Carbon-vacancy removal front under carbon injection

Oxidising silicon carbide is modelled here as a surface that injects carbon interstitials into the crystal, where they fill carbon vacancies. Five problems lead from a flux to the clearing time of a thick layer. Cover each solution, answer the prediction question first, then read on.

Conventions and premises. Depth x is measured into the SiC from the oxide interface at x = 0. The recession of this interface is left out. C(x,t) is the density of mobile carbon interstitials, with constant diffusivity D. The carbon vacancies are immobile, start at the uniform density N_V, and are not regenerated. One interstitial removes one vacancy. At t = 0 there are no interstitials. The flux entering the crystal is h[C* − C(0,t)], where h is the exchange velocity and C* is the constant surface density at which this flux would vanish.

PROBLEM 1. The flux through the cleaned layer

Recombination is so fast that interstitials and vacancies do not coexist. The region 0 < x < L is free of vacancies, and the region beyond L holds them at density N_V. Treat L as momentarily fixed and the interstitial profile as steady. Find the flux J that reaches x = L.

Predict first: what is the shape of C(x) between the surface and L, and what is its value at L?

Solution. No reaction occurs inside the cleaned layer, so a steady profile has ∂²C/∂x² = 0 and is a straight line. At L every arriving interstitial is consumed, so C(L) = 0. With the surface value C(0),

C(x) = C(0)(1 − x/L),  J = D C(0)/L.

The same flux crosses the surface:

J = h[C* − C(0)].

The first relation gives C(0) = JL/D, and the second gives C* − C(0) = J/h. Adding them removes C(0):

J = C*/(L/D + 1/h).  (1)

The layer and the surface act as two resistances in series, L/D and 1/h. Putting J back gives the surface density

C(0) = C* L/(L + D/h).  (2)

PROBLEM 2. Let the front move

Use (1) to find how L grows from L = 0 at t = 0.

Predict first: the layer resistance grows with L while the surface resistance stays fixed. Which power of t should L follow at the start, and which at the end?

Solution. Moving the front by dL removes N_V dL vacancies per unit area, and this takes the same number of interstitials, J dt. Hence

N_V dL/dt = C*/(L/D + 1/h).

Separate the variables:

(L/D + 1/h) dL = (C*/N_V) dt.

Integration from the common starting point gives the front law

L²/(2D) + L/h = C* t/N_V.  (3)

Multiplying by 2D and taking the positive root,

L(t) = −D/h + √[(D/h)² + 2D C* t/N_V].  (4)

Now compare with your prediction. For L ≪ D/h the linear term of (3) dominates and L = h C* t/N_V. For L ≫ D/h the quadratic term dominates and L = √(2D C* t/N_V). The length D/h separates the surface-limited regime from the diffusion-limited one.

PROBLEM 3. What does N_V ≫ C* buy?

Problem 1 used a steady profile although L moves. Keep the sharp front, but let C obey the full equation ∂C/∂t = D ∂²C/∂x² in the cleaned layer. Bound the error of (3).

Predict first: some injected carbon now stays in the cleaned layer as interstitials. Does the front reach a given depth earlier or later than (3) says?

Solution. Weight the stored interstitials with the resistance between the surface and their position:

M(t) = ∫₀ᴸ (x/D + 1/h) C dx.

Since C(L,t) = 0, the moving upper limit adds nothing to dM/dt. Insert the diffusion equation and integrate by parts:

dM/dt = (L/D + 1/h) D ∂C/∂x|_L − (D/h) ∂C/∂x|₀ + C(0,t).

The front condition is −D ∂C/∂x|_L = N_V dL/dt. The surface condition is −D ∂C/∂x|₀ = h[C* − C(0,t)]. With both inserted, C(0,t) cancels:

dM/dt = C* − N_V (L/D + 1/h) dL/dt.

Integrate from t = 0, where M = 0 and L = 0:

C* t = N_V [L²/(2D) + L/h] + M.  (5)

Let t₀ be the time that (3) assigns to the depth L. Then (5) reads t = t₀ + M/C*. By the maximum principle for diffusion, C stays between 0 and C*, so M lies between 0 and C*[L²/(2D) + L/h]. Therefore

t₀ ≤ t ≤ (1 + C*/N_V) t₀.  (6)

The front is late, by a fraction of at most C*/N_V. This is the role of the condition N_V ≫ C*.

The leading part of the delay follows by putting the straight-line profile with (2) into M:

M/C* = [L/(L + D/h)] [L²/(6D) + L/(2h)].  (7)

PROBLEM 4. Give recombination a finite rate

Now let interstitials and vacancies of density V(x,t) recombine at the rate kCV per unit volume. Interstitial storage is dropped again, and the vacancies initially fill the whole half-space x > 0 at density N_V. Find the correction to (3) and the vacancy profile behind the front.

Predict first: does a finite k change the power of t in the growth law, or does it shift the clock?

Solution. The equations are

D ∂²C/∂x² = kCV,  ∂V/∂t = −kCV.

Define the exposure W(x,t) = ∫₀ᵗ C dt′. The second equation gives V = N_V exp(−kW). Integrating the first over time gives

D ∂²W/∂x² = N_V − V = N_V [1 − exp(−kW)].  (8)

Multiply by ∂W/∂x and integrate from great depth, where W and its slope vanish:

(D/2)(∂W/∂x)² = N_V {W − [1 − exp(−kW)]/k}.  (9)

Define L through the number of vacancies removed per unit area, N_V L. Integrating (8) over depth shows that N_V L = −D ∂W/∂x at x = 0. With W₀ = W(0,t), equation (9) at the surface becomes

N_V L²/(2D) = W₀ − [1 − exp(−kW₀)]/k.

The surface condition, integrated over time, is N_V L = h(C* t − W₀). Eliminating the linear W₀ term and taking kW₀ ≫ 1 in the exponential gives

L²/(2D) + L/h = (C*/N_V)[t − 1/(kC*)].  (10)

The clock shifts by 1/(kC*), and the growth law keeps its form. For k → ∞ the shift vanishes and (3) returns.

For the profile, drop the exponential in (9) wherever kW ≫ 1. Then √(W − 1/k) is linear in x, and its surface value fixes the constant:

kW = 1 + (L − x)²/(2ℓ²),  ℓ = √[D/(kN_V)].

Behind the front the remaining vacancy fraction is therefore

V/N_V = exp[−1 − (L − x)²/(2ℓ²)].  (11)

The width ℓ does not depend on the speed of the front. The sharp-front picture requires L ≫ ℓ.

PROBLEM 5. A thick bipolar drift layer

A bipolar drift layer of thickness d = 100 μm is oxidised at 1400 °C. Take these assumed model parameters at that temperature:

D = 2 × 10⁻⁸ cm²/s
h = 2 × 10⁻⁵ cm/s
C* = 5 × 10¹¹ cm⁻³
N_V = 10¹³ cm⁻³
k = 10⁻¹⁴ cm³/s

(a) When does the sharp front reach the bottom of the layer?
(b) How deep is it after half that time?
(c) How much time does interstitial storage add?
(d) How long must the oxidation last if the front is to run 3ℓ past the bottom, and what vacancy fraction is then left at x = d?

Predict first: is the layer more or less than half cleared at half time?

Solution.

(a) Solve (3) for time at L = d:

t₀ = (N_V/C*)[d²/(2D) + d/h].

The diffusion term contributes 13.9 h and the surface term 2.78 h, together t₀ = 16.7 h. The crossover length D/h is 10 μm, shorter than the layer, so the clearing is mainly diffusion-limited. In the sharp-front limit no interstitial passes the front, so the material below the layer does not affect t₀.

(b) Equation (4) at t₀/2 gives L = 68.1 μm. More than half of the layer is cleared in the first half of the time, because the flux (1) falls as L grows.

How does the front pass from the surface-limited to the diffusion-limited regime on its way through the layer? The plot shows L(t) from (4) with the two limiting laws of Problem 2, for the values of D, h, C* and N_V listed above. The front first follows the linear law, bends away from it around L = D/h = 10 μm, and then approaches the square-root law from below.

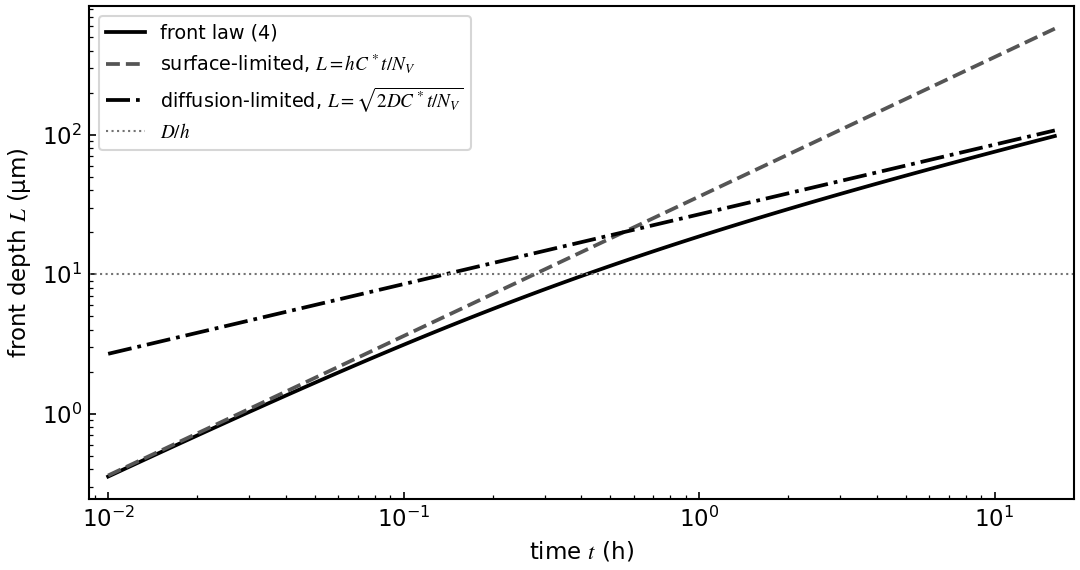

(c) The ratio C*/N_V is 0.0500. By (6), storage adds at most 0.833 h. The leading estimate (7) is 0.274 h.

(d) Let the vacancy density below the layer equal that inside it, as Problem 4 requires. The front width is ℓ = 4.47 μm, so the target depth is L = d + 3ℓ = 113 μm. Equation (10) then gives

t = (N_V/C*)[L²/(2D) + L/h] + 1/(kC*) = 21.1 h.

The last term, the clock shift, is 200 s. At x = d the distance behind the front is 3ℓ, and (11) leaves the fraction exp(−11/2), which is 0.409 % of N_V.

Compare (a) with (d). The finite recombination rate costs 4.41 h in total. The larger part of this comes from driving the diffuse front beyond the layer, and the smaller part from the clock shift. These times belong to the model with its assumed parameters. They hold for a constant surface source, a fixed interface and no regeneration of vacancies, and the time in (d) also leaves out interstitial storage.